# Wavevector-dependent augmentation of pair densities: margin comments

**The line annotated.** Let $\psi$ be an all-electron Bloch state and $\phi$ its ultrasoft counterpart. With $\mathbf K=\mathbf q+\mathbf G$, the Fourier component $M_{mn}=\langle\psi_{m\mathbf k}|e^{-i\mathbf K\cdot\mathbf r}|\psi_{n,\mathbf k+\mathbf q}\rangle$ of a pair density is

$$
M_{mn}=\langle\phi_{m\mathbf k}|e^{-i\mathbf K\cdot\mathbf r}|\phi_{n,\mathbf k+\mathbf q}\rangle+\sum_{I,ij}e^{-i\mathbf K\cdot\boldsymbol\tau_I}\,Q^I_{ij}(\mathbf K)\,\langle\phi_{m\mathbf k}|\beta^I_i\rangle\langle\beta^I_j|\phi_{n,\mathbf k+\mathbf q}\rangle .\tag{1}
$$

### 1. Beside the symbols: what is assumed

The crystal has cell volume $\Omega$, lattice vectors $\mathbf R$, reciprocal vectors $\mathbf G$ and atoms at $\mathbf R+\boldsymbol\tau_I$. The position relative to an atom is $\mathbf x$. Bloch functions acquire the factor $e^{i\mathbf k\cdot\mathbf R}$ under translation by $\mathbf R$. A bracket between two of them is an integral over one cell, and the $\psi_{n\mathbf k}$ at each $\mathbf k$ are orthonormal. A bracket with a projector $\beta$ is an integral over its atom's sphere; $\beta^I_i$ belongs to the cell $\mathbf R=0$.

Equation (1) rests on four premises.

- **P1.** Each atom is surrounded by a sphere of radius $r_c$, and the spheres do not overlap.
- **P2.** Each atom has real partial waves $\chi_i=f_i(x)Y_i(\hat{\mathbf x})$ and $\tilde\chi_i=\tilde f_i(x)Y_i(\hat{\mathbf x})$, which coincide for $x\ge r_c$. The $Y_i$ are real spherical harmonics of degree $l_i$. The real projectors vanish outside the sphere and obey $\langle\beta_i|\tilde\chi_j\rangle=\delta_{ij}$.
- **P3.** The states are related by $\psi=\phi+\sum(\chi_i-\tilde\chi_i)\langle\beta_i|\phi\rangle$, summed over all atoms and channels $i$.
- **P4.** Inside each sphere, every soft state considered is a linear combination of the $\tilde\chi_i$.

The augmentation function and its transform, which carries no factor $1/\Omega$, are

$$
Q_{ij}(\mathbf x)=\chi_i\chi_j-\tilde\chi_i\tilde\chi_j,\qquad Q_{ij}(\mathbf K)=\int Q_{ij}(\mathbf x)\,e^{-i\mathbf K\cdot\mathbf x}\,d^3x .\tag{2}
$$

By P2, $Q_{ij}(\mathbf x)$ vanishes outside the sphere.

### 2. Beside the plus sign: where the cross terms went

Inside a sphere, P4 gives $\phi=\sum_i p_i\tilde\chi_i$, and applying $\langle\beta_j|$ shows that $p_j=\langle\beta_j|\phi\rangle$. By P1 and P2, no other atom contributes to P3 there. The subtracted part of P3 therefore cancels $\phi$ itself and leaves $\psi=\sum_i p_i\chi_i$.

For two states $a$ and $b$, the difference $\psi_a^*\psi_b-\phi_a^*\phi_b$ inside the sphere is then $\sum_{ij}p_{ai}^*p_{bj}Q_{ij}$. Between the spheres it is zero. Both regions are covered by

$$
\psi_a^*\psi_b=\phi_a^*\phi_b+\sum_{\mathbf R,I,ij}Q^I_{ij}(\mathbf r-\mathbf R-\boldsymbol\tau_I)\,\langle\phi_a|\beta^{\mathbf RI}_i\rangle\langle\beta^{\mathbf RI}_j|\phi_b\rangle .\tag{3}
$$

This step does not require the two states to share a band or a wavevector.

### 3. Beside the phase: why no lattice sum survives

Take $a=(m,\mathbf k)$ and $b=(n,\mathbf k+\mathbf q)$. Shifting the integration variable by $\mathbf R$ and using the Bloch property gives

$$
\langle\beta^{\mathbf RI}_j|\phi_{n\mathbf k}\rangle=e^{i\mathbf k\cdot\mathbf R}\langle\beta^I_j|\phi_{n\mathbf k}\rangle .
$$

The two projections in (3) thus supply $e^{-i\mathbf k\cdot\mathbf R}e^{i(\mathbf k+\mathbf q)\cdot\mathbf R}=e^{i\mathbf q\cdot\mathbf R}$. Multiply (3) by $e^{-i\mathbf K\cdot\mathbf r}$ and put $\mathbf r=\mathbf R+\boldsymbol\tau_I+\mathbf x$ in each term. The phases combine as

$$
e^{i\mathbf q\cdot\mathbf R}\,e^{-i\mathbf K\cdot\mathbf r}=e^{-i\mathbf G\cdot\mathbf R}\,e^{-i\mathbf K\cdot\boldsymbol\tau_I}\,e^{-i\mathbf K\cdot\mathbf x},\qquad e^{-i\mathbf G\cdot\mathbf R}=1 .
$$

The terms with different $\mathbf R$ are now translates of a single function. Integrating their sum over one cell equals integrating that function over all space, even if a sphere straddles the cell boundary. The integral is $Q^I_{ij}(\mathbf K)$ of (2), which proves (1).

### 4. Beside $Q_{ij}(\mathbf K)$: charge and dipole

Write $\Delta_{ij}=f_if_j-\tilde f_i\tilde f_j$ and insert the Rayleigh expansion of the plane wave into (2):

$$
Q_{ij}(\mathbf K)=4\pi\sum_{LM}(-i)^L\,Y_{LM}(\hat{\mathbf K})\,c^{LM}_{ij}\int_0^{r_c}x^2\Delta_{ij}(x)\,j_L(Kx)\,dx .\tag{4}
$$

Here $j_L$ is a spherical Bessel function and $c^{LM}_{ij}$ is the angular integral of $Y_iY_jY_{LM}$. Expanding the exponential in (2) instead gives

$$
Q_{ij}(\mathbf K)=C_{ij}-i\mathbf K\cdot\mathbf d_{ij}+O(K^2),\qquad C_{ij}=\int Q_{ij}\,d^3x,\qquad \mathbf d_{ij}=\int\mathbf x\,Q_{ij}\,d^3x .\tag{5}
$$

Since $|e^{-iy}-1+iy|\le y^2/2$ for real $y$, the remainder is at most $\tfrac12K^2r_c^2\int|Q_{ij}|\,d^3x$.

The augmentation charge $C_{ij}$ is the $L=0$ moment and vanishes unless $Y_i=Y_j$. The augmentation dipole $\mathbf d_{ij}$, measured from the atom, is the $L=1$ moment. By parity and the triangle rule it vanishes unless $l_i-l_j=\pm1$. An $s$–$p$ pair can therefore carry a dipole although it carries no charge.

### 5. Beside "tends to $\delta_{mn}$": which overlap is meant

At $\mathbf q=\mathbf G=0$, the right side of (1) is the matrix element of the overlap operator $S=1+\sum C_{ij}|\beta_i\rangle\langle\beta_j|$, summed over all atoms. The left side is the overlap of all-electron states. Hence

$$
\langle\phi_{m\mathbf k}|S|\phi_{n\mathbf k}\rangle=\delta_{mn}.\tag{6}
$$

To turn this value into a limit, add a premise.

- **P5.** The bands are labelled and phased so that $u_{n\mathbf k}=e^{-i\mathbf k\cdot\mathbf r}\phi_{n\mathbf k}$ is twice continuously differentiable in $\mathbf k$ near the point considered.

Then $M_{mn}\to\delta_{mn}$ for $\mathbf G=0$ and $\mathbf q\to0$. For $m\ne n$ the soft term alone tends to

$$
\sigma_{mn}=-\sum_{I,ij}C^I_{ij}\langle\phi_{m\mathbf k}|\beta^I_i\rangle\langle\beta^I_j|\phi_{n\mathbf k}\rangle ,\tag{7}
$$

and the augmentation charges cancel this remainder.

### 6. Beside "linear in $\mathbf q$": three contributions

Set $\mathbf G=0$, define $\boldsymbol\eta_n=e^{i\mathbf k\cdot\mathbf r}\nabla_{\mathbf k}u_{n\mathbf k}$ and drop the label $\mathbf k$. By P5,

$$
\phi_{n,\mathbf k+\mathbf q}=e^{i\mathbf q\cdot\mathbf r}\,(\phi_n+\mathbf q\cdot\boldsymbol\eta_n)+O(q^2).
$$

In the soft term the exponentials cancel, leaving $\langle\phi_m|\phi_n\rangle+\mathbf q\cdot\langle\phi_m|\boldsymbol\eta_n\rangle$. In the augmentation term, the atomic phase joins the exponential to form $e^{i\mathbf q\cdot(\mathbf r-\boldsymbol\tau_I)}$. This can be expanded because the projector confines $\mathbf r$ to the sphere:

$$
e^{-i\mathbf q\cdot\boldsymbol\tau_I}\langle\beta^I_j|\phi_{n,\mathbf k+\mathbf q}\rangle=\langle\beta^I_j|\phi_n\rangle+\mathbf q\cdot\langle\beta^I_j|\boldsymbol\eta_n\rangle+i\mathbf q\cdot\langle\beta^I_j|\mathbf r-\boldsymbol\tau_I|\phi_n\rangle+O(q^2).
$$

Multiply by $\langle\phi_m|\beta^I_i\rangle$ and by (5), then sum. The zeroth order is (6), and the two terms containing $\boldsymbol\eta_n$ assemble into a matrix element of $S$. Thus $M_{mn}=\delta_{mn}+\mathbf q\cdot\mathbf A_{mn}+O(q^2)$, with

$$
\begin{aligned}
\mathbf A_{mn}={}&\langle\phi_m|S|\boldsymbol\eta_n\rangle+i\sum_{I,ij}C^I_{ij}\langle\phi_m|\beta^I_i\rangle\langle\beta^I_j|\mathbf r-\boldsymbol\tau_I|\phi_n\rangle\\
&-i\sum_{I,ij}\mathbf d^I_{ij}\langle\phi_m|\beta^I_i\rangle\langle\beta^I_j|\phi_n\rangle .
\end{aligned}\tag{8}
$$

The first term comes from the change of the periodic part, the second from the variation of the Bloch phase across the projector, and the third from the augmentation dipole. Replacing $Q_{ij}(\mathbf K)$ by $C_{ij}$ preserves (6) but loses the third term.

### 7. Beside the dielectric matrix: why both orders matter

Take a spin-degenerate insulator with time-reversal symmetry, filled bands $v$ and empty bands $c$. Sample the zone with $N$ points, and use SI units with elementary charge $e_0$. The static, symmetrised Adler–Wiser matrix of independent particles is

$$
\varepsilon_{\mathbf G\mathbf G'}(\mathbf q)=\delta_{\mathbf G\mathbf G'}+\frac{4e_0^2}{\varepsilon_0\Omega N\,|\mathbf q+\mathbf G||\mathbf q+\mathbf G'|}\sum_{\mathbf k,v,c}\frac{M_{vc}(\mathbf G)\,M_{vc}(\mathbf G')^*}{E_{c,\mathbf k+\mathbf q}-E_{v\mathbf k}} .\tag{9}
$$

One factor 2 counts spin. The other counts the $(c,v)$ terms, which time reversal maps onto the $(v,c)$ terms through $\mathbf k\to-\mathbf k-\mathbf q$.

In the head, $\mathbf G=\mathbf G'=0$, the vanishing of $M_{vc}$ at $\mathbf q=0$ offsets the Coulomb factor $1/q^2$. Along a direction $\hat{\mathbf q}$,

$$
\lim_{q\to0}\varepsilon_{00}=1+\frac{4e_0^2}{\varepsilon_0\Omega N}\sum_{\mathbf k,v,c}\frac{|\hat{\mathbf q}\cdot\mathbf A_{vc}|^2}{E_{c\mathbf k}-E_{v\mathbf k}} .\tag{10}
$$

The dipole therefore enters the limit itself. With the soft term alone, the numerators in (9) tend to $|\sigma_{vc}|^2$. These cannot cancel one another, so the head diverges as $1/q^2$ if any of them is nonzero.

### 8. Beside the numbers: a two-band model with the gap of GaN

Take two flat bands separated by $E_g$ = 3.44 eV, the compiled gap of wurtzite GaN (Wing 2021). Everything else is assumed, so the results are the model's and not those of GaN.

The lattice is cubic with edge $2a$ and one atom at the origin, with assumed $a$ = 1.5 Å. The atom has an $s$ channel ($l=0$) and a $p_z$ channel ($l=1$), with

$$
\tilde f_l=B_l\left(\frac xa\right)^l\left(1-\frac{x^2}{a^2}\right)^2\quad(x<a),\qquad f_l=\tilde f_l\left[1+\lambda_l\left(1-\frac{x^2}{r_c^2}\right)^2\right]\quad(x<r_c).
$$

Beyond $r_c$ the two functions coincide, and beyond $a$ they vanish. The positive constant $B_l$ normalises $f_l$. The assumed parameters are $r_c$ = 0.75 Å, $\lambda_0$ = −2 and $\lambda_1$ = 2. Each projector is $\tilde\chi_i$, cut off at $r_c$ and scaled to satisfy P2.

The soft states are $\phi_{n\mathbf k}=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}w_n(\mathbf r-\mathbf R)$, built from the polar hybrids

$$
w_v=\sin\theta\,\tilde\chi_s+\cos\theta\,\tilde\chi_p,\qquad w_c=\cos\theta\,\tilde\chi_s-\sin\theta\,\tilde\chi_p ,
$$

with assumed $\theta$ = 0.25 rad. Premises P1–P5 hold by construction. Orbitals on different atoms do not overlap, so $M_{vc}$ is independent of $\mathbf k$.

For $\mathbf K$ along $+z$, equation (4) gives $Q_{ij}=\int x^2\Delta_{ij}\,g_{ij}(Kx)\,dx$, with

$$
g_{ss}=j_0,\qquad g_{pp}=j_0-2j_2,\qquad g_{sp}=-i\sqrt3\,j_1 .
$$

The soft term is the same integral with $\tilde f_i\tilde f_j$ in place of $\Delta_{ij}$, taken up to $a$. Calling the sum of the two $F_{ij}$, equations (1) and (9) become

$$
M_{vc}=\sin\theta\cos\theta\,(F_{ss}-F_{pp})+\cos2\theta\,F_{sp},\qquad \varepsilon_{\mathbf G\mathbf G}=1+\frac{4e_0^2\,|M_{vc}|^2}{\varepsilon_0\Omega E_gK^2} .
$$

The charges are $C_{ss}$ = −0.522 and $C_{pp}$ = 0.244. By (7), the soft overlap is $\sigma_{vc}=\sin\theta\cos\theta\,(C_{pp}-C_{ss})$ = 0.184.

Within the central cell $\boldsymbol\eta_n=-i\mathbf r\,w_n$, so the two contributions to (8) that contain $C_{ij}$ cancel. What remains is

$$
A^z_{vc}=-i\cos2\theta\,(\tilde z+d),\qquad \tilde z=\frac1{\sqrt3}\int_0^a x^3\tilde f_0\tilde f_1\,dx,\qquad d=\frac1{\sqrt3}\int_0^{r_c}x^3\Delta_{sp}\,dx .
$$

The soft dipole is $\tilde z$ = 0.446 Å and the augmentation dipole is $d$ = −0.0398 Å. The diagonal elements follow, with the finite limits in the first row taken from (10).

| Element | $K$ (1/Å) | Full equation (1) | $Q_{ij}(\mathbf K)$ replaced by $C_{ij}$ | Soft term alone |
|---|---|---|---|---|
| head | $\to0$ | 1.99 | 2.19 | diverges |
| head | 0.01 | 1.99 | 2.19 | 2630 |
| head | 0.1 | 1.99 | 2.19 | 28.5 |
| head | 1 | 1.84 | 2.03 | 2.31 |
| $G=\pi/a$, $\mathbf q=0$ | 2.09 | 1.48 | 1.61 | 1.69 |

The augmentation charges remove the divergence of the model's head. Without the augmentation dipole, its limit of $\varepsilon_{00}-1$ is still too large by 21 %.

How many terms of the expansion (5) does the head need at finite wavevector? The plot shows $\varepsilon_{00}-1$ for $\mathbf K$ along $z$, with the parameters above: the soft term alone grows as $1/K^2$ at small $K$, and adding the charges gives a plateau that lies too high. With the dipole as well, the curve tends to the limit 0.99 from (10) and matches the tabulated values of the full equation (1) at both $K$ = 0.1 and 1 Å⁻¹.

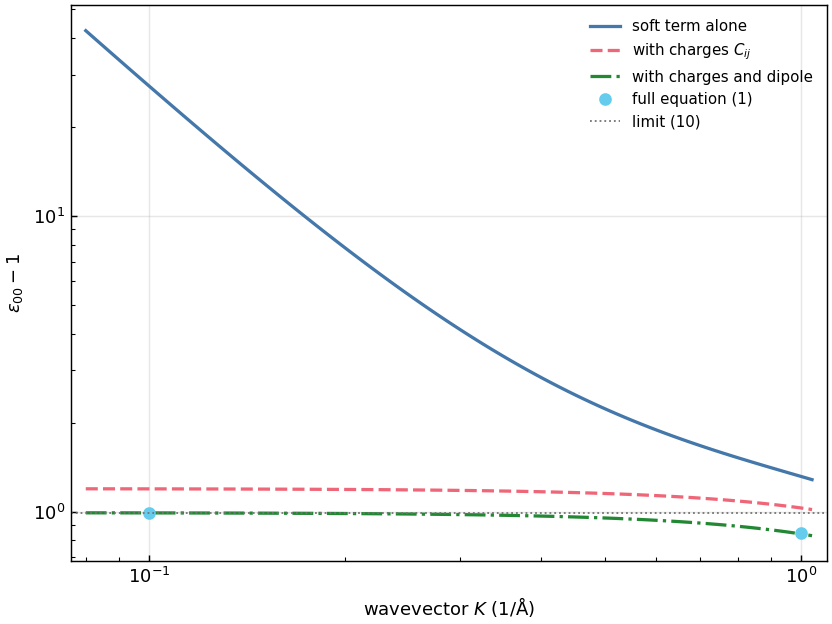

